# Image attraction of a small prismatic loop to a free surface

**Conventions.** The body is linear, isotropic and elastic, with shear modulus $\mu$, Poisson ratio $\nu$ and $M=\mu/(1-\nu)$. It fills $z<h$. The plane $z=h$ is flat and traction-free. A circular dislocation loop of radius $R$ lies in $z=0$, with its Burgers vector along $z$. For $b>0$ the material just above the loop is displaced upward by $b$ relative to the material just below (inserted material); $b<0$ describes removed material. Tensile stress is positive.

The image energy $E$ is the part of the elastic energy that depends on $h$, with $E\to0$ for $h\to\infty$. Radius and Burgers vector stay fixed, and the core energy is taken as independent of $h$.

In plane strain an Airy function with $\nabla^4\phi=0$ gives

$$\sigma_{zz}=\partial_x^2\phi,\qquad \sigma_{xx}=\partial_z^2\phi,\qquad \sigma_{xz}=-\partial_x\partial_z\phi .$$

## Problem 1. One Fourier component of the opening

The boundary $z=0$ of a half-space $z>0$ has normal displacement $u_z=U\cos kx$ and no shear traction. Find the stress for $k>0$.

**Solution.** A decaying biharmonic function is $(\alpha+\beta z)e^{-kz}\cos kx$. Zero shear at $z=0$ requires $\beta=k\alpha$. With $\alpha=-N/k^2$,

$$\phi=-\frac{N}{k^2}(1+kz)e^{-kz}\cos kx,$$

$$\sigma_{zz}=N(1+kz)e^{-kz}\cos kx,\qquad \sigma_{xx}=N(1-kz)e^{-kz}\cos kx,$$

$$\sigma_{xz}=Nkz\,e^{-kz}\sin kx .$$

Hooke's law in plane strain reads $2\mu\,\partial_zu_z=\sigma_{zz}-\nu(\sigma_{xx}+\sigma_{zz})$. Hence

$$2\mu\,\partial_z u_z=N(1-2\nu+kz)e^{-kz}\cos kx .$$

Integration with decay at large $z$ gives

$$u_z=-\frac{N}{2\mu k}\,[\,2(1-\nu)+kz\,]\,e^{-kz}\cos kx .$$

At $z=0$ this must equal $U\cos kx$, so

$$N=-MkU .$$

An upward push on the boundary, $U>0$, compresses the material above its crests.

## Problem 2. From components to a circular loop

Build the stress of the loop in an infinite body from the components of Problem 1.

**Solution.** Set $u_z=+b/2$ on the upper face and $u_z=-b/2$ on the lower face for $r<R$, and $u_z=0$ for $r>R$. Continue the upper solution by reflection: $u_z$ is odd in $z$, and the in-plane displacement is even. Then $\sigma_{zz}$ is even, and the shear traction vanishes at $z=0$. Tractions are continuous, and the displacement jump is $b$ inside the circle and zero outside.

Averaging $\cos(\mathbf k\cdot\mathbf r)$ over the in-plane directions of $\mathbf k$ gives $J_0(kr)$. Since $u_z$ and $\sigma_{zz}$ are unchanged by rotation about $z$, the relation between them carries over. The Hankel transform of the upper displacement is

$$\int_0^R\frac b2J_0(kr)\,r\,dr=\frac{bR}{2k}J_1(kR).$$

The inverse transform carries a factor $k\,dk$, so the component amplitude is $U\to w(k)\,dk$ with

$$w(k)=\frac{bR}{2}J_1(kR).$$

For $z>0$ the infinite-body stress is therefore

$$\sigma_{zz}^{\infty}(r,z)=-M\int_0^\infty k\,w(k)(1+kz)e^{-kz}J_0(kr)\,dk .$$

For $R\ll z$, $J_1(kR)\to kR/2$ and $w\to bR^2k/4$. On the axis,

$$\sigma_{zz}^{\infty}(0,z)\to-\frac{MbR^2}{4}\int_0^\infty k^2(1+kz)e^{-kz}dk=-\frac{2MbR^2}{z^3}.$$

## Problem 3. Removing the surface traction

Find the image stress which, added to one component of the loop field, leaves $z=h$ traction-free. Evaluate it in the loop plane.

**Solution.** Let $d=h-z$ be the depth and $\kappa=kh$. The image field must be regular throughout $d>0$ and decay downward:

$$\phi^{\rm im}=-\frac{N}{k^2}(p+qkd)e^{-kd}\cos kx .$$

Because $\partial_z=-\partial_d$,

$$\sigma_{zz}^{\rm im}=N(p+qkd)e^{-kd}\cos kx,$$

$$\sigma_{xz}^{\rm im}=N(q-p-qkd)e^{-kd}\sin kx .$$

At the surface the loop field has normal amplitude $N(1+\kappa)e^{-\kappa}$ and shear amplitude $N\kappa e^{-\kappa}$. Cancelling both gives

$$p=-(1+\kappa)e^{-\kappa},\qquad q-p=-\kappa e^{-\kappa},$$

and hence $q=-(1+2\kappa)e^{-\kappa}$. In the loop plane, $d=h$,

$$\sigma_{zz}^{\rm im}=-N(1+2\kappa+2\kappa^2)e^{-2\kappa}\cos kx .$$

The part $1+2\kappa$ is the stress of an opposite loop mirrored to $z=2h$: it is the kernel of Problem 2 at distance $2h$, with reversed sign. That mirror loop cancels the normal traction at the surface but doubles the shear traction. The term $2\kappa^2$ comes from removing this shear.

## Problem 4. Image energy at finite radius

Use the image stress to find $E$ without assuming $R\ll h$.

**Solution.** Create the loop by opening a cut quasi-statically. The traction grows linearly with the opening, which gives the factor $1/2$. The upward traction on the lower face is $\sigma_{zz}$, and on the upper face it is $-\sigma_{zz}$. The work done on the two faces is

$$-\frac b2\int_{r<R}\sigma_{zz}\,dA .$$

The infinite-body stress contributes a term independent of $h$. The image stress contributes

$$E=-\frac b2\int_{r<R}\sigma_{zz}^{\rm im}\,dA .$$

Insert $N\to-Mk\,w(k)\,dk$ and replace $\cos kx$ by $J_0(kr)$:

$$\sigma_{zz}^{\rm im}(r,0)=M\int_0^\infty k\,w(k)(1+2kh+2k^2h^2)e^{-2kh}J_0(kr)\,dk .$$

The area integral of $J_0(kr)$ is $2\pi RJ_1(kR)/k$. With $s=kh$ and $\rho=R/h$,

$$E=-\frac{\pi Mb^2R^2}{2h}\,G(\rho),$$

$$G(\rho)=\int_0^\infty J_1(\rho s)^2(1+2s+2s^2)e^{-2s}\,ds .$$

The energy contains $b^2$, so inserted and removed material give the same result.

## Problem 5. Small loop: energy and force

Obtain the law for $R\ll h$, its first correction, and the force toward the surface.

**Solution.** Use

$$J_1(x)^2=\frac{x^2}{4}-\frac{x^4}{16}+O(x^6).$$

The leading integral is

$$\int_0^\infty s^2(1+2s+2s^2)e^{-2s}ds=\frac14+\frac34+\frac32=\frac52 .$$

The mirror loop supplies the first two terms, or $2/5$ of the total. Removing the surface shear supplies the other $3/5$. The next integral is

$$\int_0^\infty s^4(1+2s+2s^2)e^{-2s}ds=\frac34+\frac{15}{4}+\frac{45}{4}=\frac{63}{4}.$$

Thus $G=\frac58\rho^2-\frac{63}{64}\rho^4+O(\rho^6)$, and

$$E=-\frac{5\pi\mu b^2R^4}{16(1-\nu)h^3}\left[1-\frac{63}{40}\frac{R^2}{h^2}+O\!\left(\frac{R^4}{h^4}\right)\right].$$

Moving toward the surface reduces $h$, so the force in that direction is $f=+dE/dh$:

$$f=\frac{15\pi\mu b^2R^4}{16(1-\nu)h^4}\left[1-\frac{21}{8}\frac{R^2}{h^2}+O\!\left(\frac{R^4}{h^4}\right)\right].$$

The sign can be checked at finite radius. Since

$$\frac{d}{dh}\left[(1+2kh+2k^2h^2)e^{-2kh}\right]=-4k^3h^2e^{-2kh},$$

differentiating the energy of Problem 4 gives

$$f=\frac{2\pi Mb^2R^2}{h^2}\int_0^\infty s^3J_1(\rho s)^2e^{-2s}\,ds .$$

The integrand is nonnegative and not identically zero. The loop is therefore attracted for any positive $R$ and $h$ within the stated model. Also $|J_1(x)|\le x/2$ for $x\ge0$, so the leading laws are upper bounds on $|E|$ and $f$.

## Problem 6. Isotropic constants from a cubic crystal

Replace cubic constants $C_{11},C_{12},C_{44}$ by isotropic constants through the Voigt average, the average of the stiffness tensor over all orientations.

**Solution.** Rotation leaves the two contractions $C_{iijj}$ and $C_{ijij}$ unchanged, with repeated indices summed. Equating their cubic and isotropic forms gives

$$3C_{11}+6C_{12}=9\lambda+6\mu,\qquad 3C_{11}+6C_{44}=3\lambda+12\mu,$$

where $\lambda$ is the first Lamé constant. Therefore

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \lambda=\frac{C_{11}+4C_{12}-2C_{44}}5,$$

$$\nu=\frac{\lambda}{2(\lambda+\mu)} .$$

For Ge the compiled values (Råsander 2015) are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa. They give $\mu=$ 56.4 GPa, $\nu=$ 0.199 and $M=$ 70.4 GPa.

## Problem 7. A loop below a (111) Ge surface

A prismatic loop of radius 5 nm lies parallel to a (111) Ge surface at depth 30 nm. Its Burgers vector is normal to the surface, with an assumed magnitude of 0.33 nm. Find the image stress, energy and force. Then find the depth at which the leading energy has magnitude $k_BT$ at 800 K.

**Solution.** Use the isotropic constants of Problem 6. The numbers below belong to this isotropic model with the assumed $b$. The expansion parameter is $R/h=$ 0.167.

For a small loop the image stress at its centre is

$$\sigma_{zz}^{\rm im}=\frac{5MbR^2}{8h^3},$$

which is 13.5 MPa for inserted material. It is tensile and favours the inserted layer. For removed material both the stress and $b$ change sign, so the energy is the same.

The leading laws, the laws with their first correction, and the finite-radius integrals give:

| Evaluation | $E$ (eV) | $f$ (eV/nm) |
|---|---:|---:|
| Leading law | −1.09 | 0.109 |
| With first correction | −1.04 | 0.101 |
| Finite-radius integral | −1.04 | 0.101 |

The leading force equals 1.74 × 10⁻¹¹ N and points toward the surface. The ratio of the finite-radius result to the leading law is 0.958 for the energy and 0.931 for the force.

For the thermal comparison, hold the elastic constants at the values above. Setting the leading $|E|$ equal to $k_BT$ gives

$$h_T=\left[\frac{5\pi Mb^2R^4}{16k_BT}\right]^{1/3},$$

which is 75.3 nm. The loop at 30 nm lies above this depth, on the surface side, and its image energy exceeds $k_BT$ in magnitude.

Depth $h$ is varied in the plot of $|E|$, with $R=$ 5 nm, $b=$ 0.33 nm and the isotropic Ge constants held fixed; the horizontal line marks $k_BT$ at 800 K. The finite-radius integral falls well below the leading law when $h$ is comparable to $R$, and the two curves merge as the depth grows. At $h_T$, where the leading law meets $k_BT$, they are nearly indistinguishable.

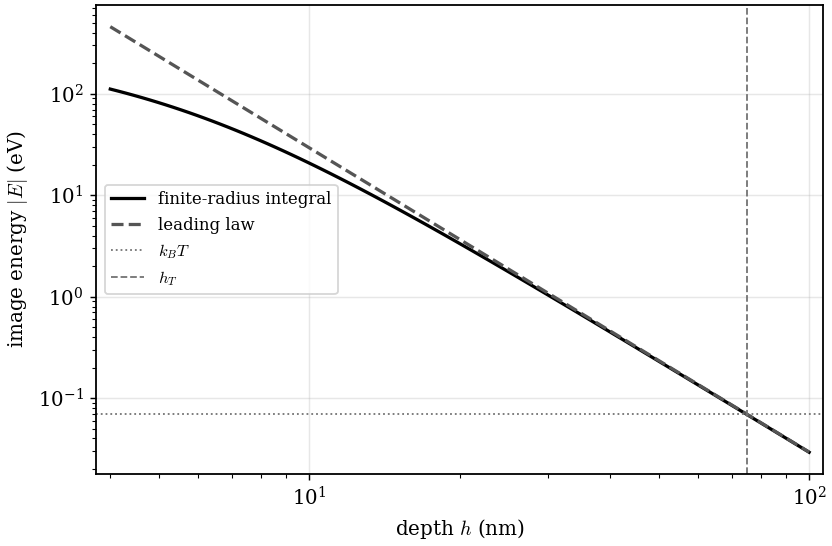

The final small-loop laws, for a loop parallel to the surface with normal Burgers vector and $R\ll h$, are

$$\boxed{E_{\rm image}=-\frac{5\pi\mu b^2R^4}{16(1-\nu)h^3},\qquad f=\frac{15\pi\mu b^2R^4}{16(1-\nu)h^4}\ \text{toward the surface}.}$$

At fixed $R$ and $b$, doubling the depth divides the leading energy by 8 and the leading force by 16.